\section*{Appendix: Spreader-to-pillar resistance from a two-node model}

\subsection*{Premises}

A film of thickness $d$ and constant in-plane conductivity $k$ has sheet conductance $S=kd$. Conduction is steady and obeys Fourier's law, and the temperature is uniform through the thickness. A circular cell of radius $b$ receives a uniform flux $q>0$ over its whole area, and its edge is adiabatic. All heat leaves through a central pillar of radius $a<b$ and thermal resistance $R_p$. The film above the pillar is isothermal. Temperatures are measured from that of the sink at the pillar's foot.

\subsection*{Two nodes}

The smallest network that distinguishes the pillar-top temperature $T_a$ from the cell-edge temperature $T_b$ has two nodes. With $L=\ln(b/a)$, the source-free radial profile rising from 0 at $a$ to 1 at $b$, and the conductance it defines between the nodes, are
\begin{equation}
w(r)=\frac{\ln(r/a)}{L},\qquad G=2\pi rS\,w'(r)=\frac{2\pi S}{L}.
\end{equation}
Assign the fraction $w(r)$ of the heat deposited at $r>a$ to the edge node, and all remaining heat to the pillar node. The loads are
\begin{equation}
Q_b=2\pi q\int_a^b r\,w\,dr=\pi q\,(b^2-r_*^2),\qquad Q_a=\pi q\,r_*^2,
\end{equation}
where $r_*^2=(b^2-a^2)/(2L)$. Heat balance at the nodes reads
\begin{equation}
\begin{pmatrix} G+1/R_p & -G\\ -G & G\end{pmatrix}
\begin{pmatrix} T_a\\ T_b\end{pmatrix}
=\begin{pmatrix} Q_a\\ Q_b\end{pmatrix}.
\end{equation}
The sum of the rows gives $T_a$, and the second row gives $T_b-T_a=Q_b/G$:
\begin{equation}\label{eq:nodes}
T_a=q\pi b^2R_p,\qquad
T_b-T_a=\frac{q}{2S}\left[b^2\ln\frac{b}{a}-\frac{b^2-a^2}{2}\right].
\end{equation}
The edge rise per unit of collected power is therefore a sum of pillar and spreader resistances:
\begin{equation}
R_{\mathrm{cell}}=\frac{T_b}{q\pi b^2}
=R_p+\frac{1}{2\pi S}\left[L-\frac12\left(1-\frac{a^2}{b^2}\right)\right].
\end{equation}

\subsection*{Comparison with the continuous film}

In the continuum the pillar carries $q\pi b^2$, so $T(a)=T_a$. The heat collected outside radius $r$ flows inward through that circle, $2\pi rS\,T'(r)=\pi q(b^2-r^2)$, whence
\begin{equation}\label{eq:profile}
T(r)=T_a+\frac{q}{2S}\left[b^2\ln\frac{r}{a}-\frac{r^2-a^2}{2}\right].
\end{equation}
The temperature peaks at $r=b$, where it equals the $T_b$ of Eq.~\eqref{eq:nodes} exactly. The agreement extends to any radial flux distribution $p(r)$, because exchanging the order of integration gives
\begin{equation}
T(b)-T(a)=\int_a^b\frac{dr}{Sr}\int_r^b u\,p(u)\,du
=\frac{1}{G}\int_a^b 2\pi u\,p(u)\,w(u)\,du,
\end{equation}
which is the edge load divided by $G$.

Between the nodes, Eq.~\eqref{eq:profile} exceeds the interpolation $T_a+(T_b-T_a)w$ by
\begin{equation}
\delta(r)=\frac{q}{4S}\left[(b^2-a^2)\,w(r)-(r^2-a^2)\right].
\end{equation}
This function is concave, vanishes at both nodes and is largest at $r=r_*$.

\subsection*{Numbers}

Take a model oxide film on metal pillars, standing in for beryllium oxide on copper, with assumed conductivities $k=100$~W/(m\,K) for the film and $k_p=300$~W/(m\,K) for the pillar; the results belong to this model. Let $d=200$~nm, $a=0.25$~$\mu$m, $b=5$~$\mu$m and $q=100$~W/cm$^2$. A cylindrical pillar of length $\ell=1$~$\mu$m without contact resistance has $R_p=\ell/(k_p\pi a^2)=17.0$~K/mW.

Then $G=41.9$~$\mu$W/K and $r_*=2.04$~$\mu$m, and the loads are $Q_a=13.1$~$\mu$W and $Q_b=65.5$~$\mu$W. The pillar contributes $1.33$~K and the film $1.56$~K, giving $T_b=2.89$~K and $R_{\mathrm{cell}}=36.8$~K/mW. Numerical integration of the continuum gradient gives the same film contribution, $1.56$~K, while the interpolation between the nodes falls short by at most $\delta(r_*)=0.167$~K.

The continuous profile $T(r)$ and the interpolation $T_a+(T_b-T_a)w$ both rise steeply from $1.33$~K at the pillar and meet again at $2.89$~K at the cell edge, as the plot against radius shows for $a=0.25$~$\mu$m, $b=5$~$\mu$m, $q=100$~W/cm$^2$ and the film and pillar above. Between the nodes the continuous film is warmer, with the largest gap at $r_*=2.04$~$\mu$m, and only its profile levels off at the adiabatic edge.

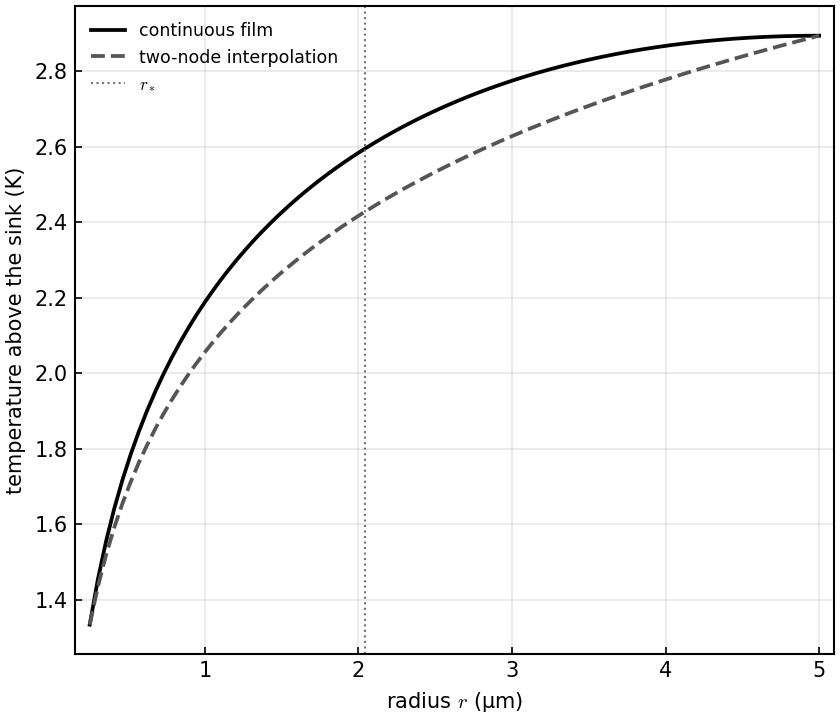

